A laser beam (632.8 nm) meets an oxide film on silicon at 70° incidence. The film is a slight wedge, varying by ±4 nm across the spot, and all the reflected light is collected. Parts of the spot with different thicknesses return different polarisations, so the mixture is partly depolarised. To detect the wedge, you want this loss to be large. The calculated curves compare three input polarisations.

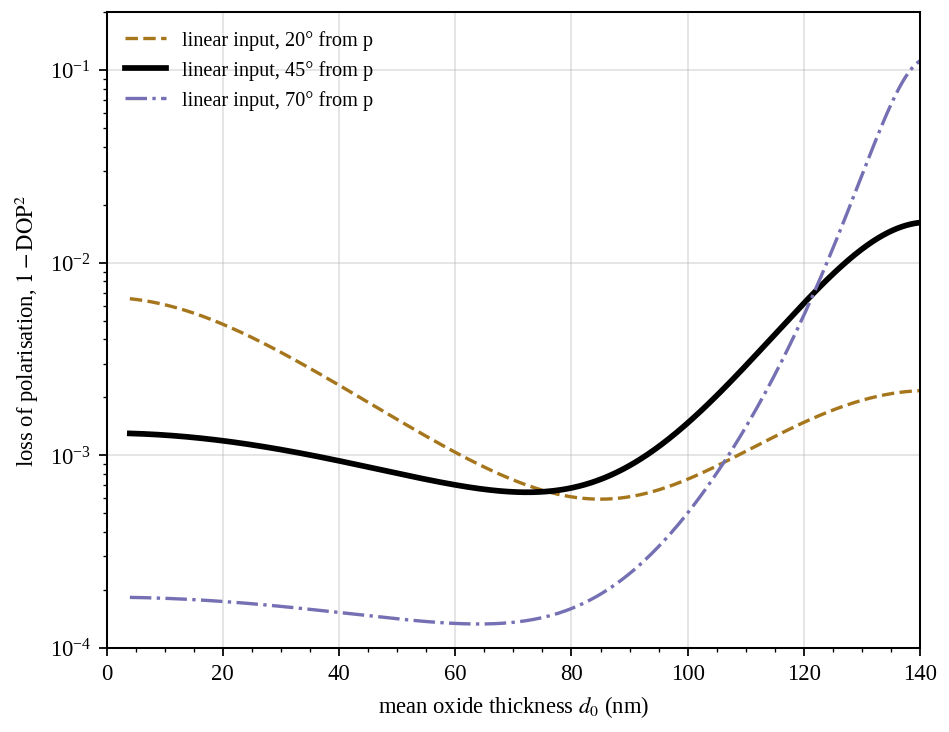

Follow the highest curve from left to right. It changes twice, so each input wins over some range of thickness. What would be the best angle of all at 120 nm?

Let $R_p$ and $R_s$ be the spot-averaged reflectances, and $I_p$ and $I_s$ the input intensities. For a given film,

$$1-\mathrm{DOP}^2\propto\frac{I_pI_s}{(R_pI_p+R_sI_s)^2}.$$

This is largest when $R_pI_p=R_sI_s$, that is, when the two reflected components are equally strong. The best angle $\alpha$ from p therefore obeys $\tan^2\alpha=R_p/R_s$.

The 20° and 70° inputs have the same product $I_pI_s$, so their losses differ only through the denominator. At 120 nm, read $1.5\times10^{-3}$ on the dashed curve and $5.4\times10^{-3}$ on the dash-dotted one. The root of their ratio is $\sqrt{3.6}=1.90$. With $\cos^2 20^\circ=0.883$, $\sin^2 20^\circ=0.117$ and $m=R_p/R_s$,

$$\frac{0.883\,m+0.117}{0.117\,m+0.883}=1.90\quad\Rightarrow\quad m\approx2.4,\quad \alpha\approx57^\circ.$$

If each reading is off by 5% in opposite directions, the ratio shifts by about 10%, but $\alpha$ by only 1°. The result is $57^\circ\pm1^\circ$, between the two inputs that nearly tie at this thickness.

The same argument finds a thickness where 45° is the best of all possible linear inputs. There $R_p=R_s$, so the 20° and 70° losses must be equal: look for where those two curves cross.